A silicon surface near 1373 K sublimes at 0.0343 layers per second. Its atomic steps, on average 30 nm apart, retreat uphill as they lose atoms, each by one mean terrace width per layer removed. We follow one step in a periodic train of twelve.

The train is slightly disturbed in a wave $\mathrm{Re}\,e^{iqn+\lambda t}$, where $n$ counts steps downhill and $q=2\pi m/12$. The curves come from a linear stability model with rough values for hot Si(111), an assumed asymmetry in how atoms attach to steps, no heating current, and no atoms crossing steps.

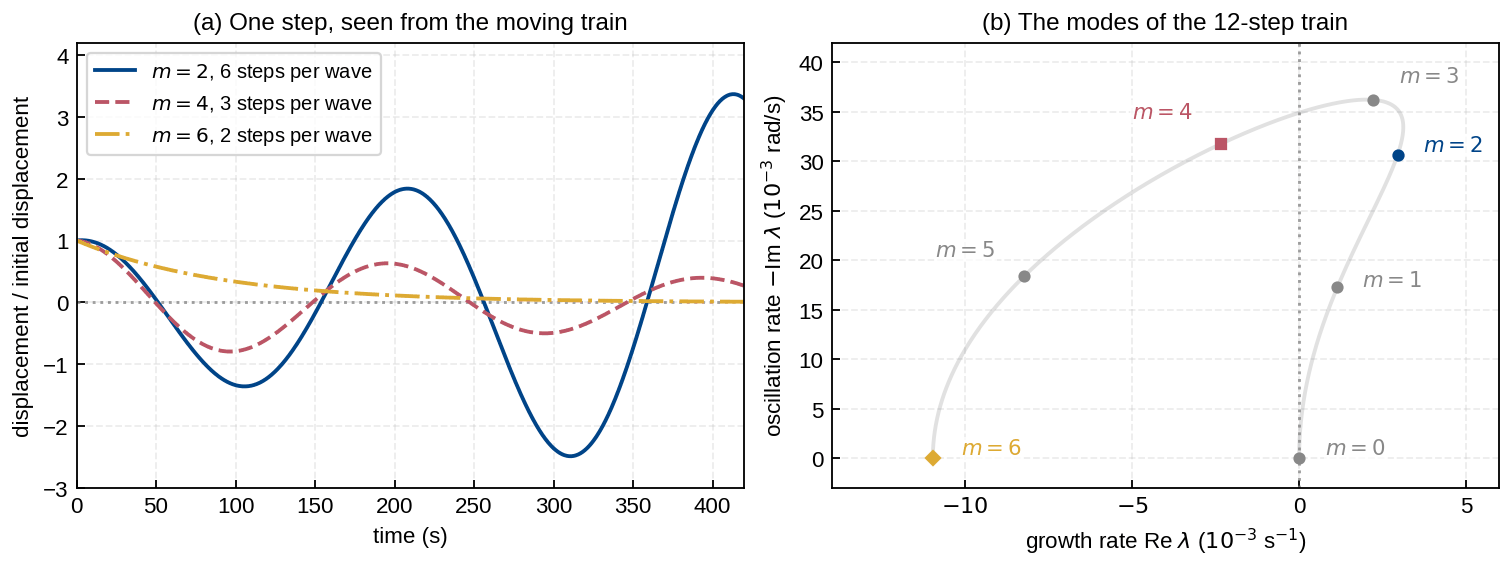

**Problem.** For $m=2$, find (a) how far the step retreats during one oscillation, (b) how the wave moves in the laboratory, and (c) how much the wave grows meanwhile. (d) Repeat (a) and (b) for $m=4$, and explain the period.

**Solution**

**(a)** In panel (a), take the last two blue crests. They lie about 205 s apart, so the step retreats

$$0.0343\ \mathrm{s^{-1}}\times205\ \mathrm{s}\approx7.0\ \text{terrace widths}.$$

**(b)** Panel (b) plots $-\mathrm{Im}\,\lambda$, and the blue point has a positive value. The wave therefore runs towards larger $n$, downhill relative to the train. In one period it advances by one wavelength, six terraces. The train has meanwhile carried it seven terraces uphill. The net motion is about one terrace uphill, or

$$\frac{30\ \mathrm{nm}}{205\ \mathrm{s}}\approx0.15\ \mathrm{nm/s}.$$

The crowded regions thus almost stand still while steps pass through them. Our step enters each one from below and leaves it at the top. Its oscillation in panel (a) records this passage.

**(c)** Divide the height of the last blue crest by that of the one before. The ratio is about 1.8, hence

$$\mathrm{Re}\,\lambda\approx\frac{\ln1.8}{205\ \mathrm{s}}\approx2.9\times10^{-3}\ \mathrm{s^{-1}}.$$

Check this against the horizontal position of the blue point in panel (b). The model omits the adatom pressure on the steps; including it lowers this rate to $2.2\times10^{-3}\ \mathrm{s^{-1}}$, still growth.

**(d)** The dashed red crests are spaced by nearly the same time, just under 200 s, so the step again retreats almost seven terraces. This wave is only three terraces long, however, so it is carried nearly four terraces uphill per period, and it fades on the way.

Why do the periods almost agree when one wavelength is half the other? As our step crosses its mean position, its two neighbours are displaced in opposite directions, each by $\sin q$ times the wave's amplitude. The terraces on either side of our step are then equally too wide or too narrow. However a terrace's loss is split between its two bordering steps, the shares add up to one, so to a first approximation the oscillation rate is

$$0.0343\,\sin q\ \ \mathrm{rad/s}.$$

For $m=2$ and $m=4$, $q$ is 60° and 120°, and the sines are equal. Panel (b) shows the result: the blue and red points lie at nearly the same height, on opposite sides of the dotted line. Timing one step hardly distinguishes the two waves; following its amplitude does.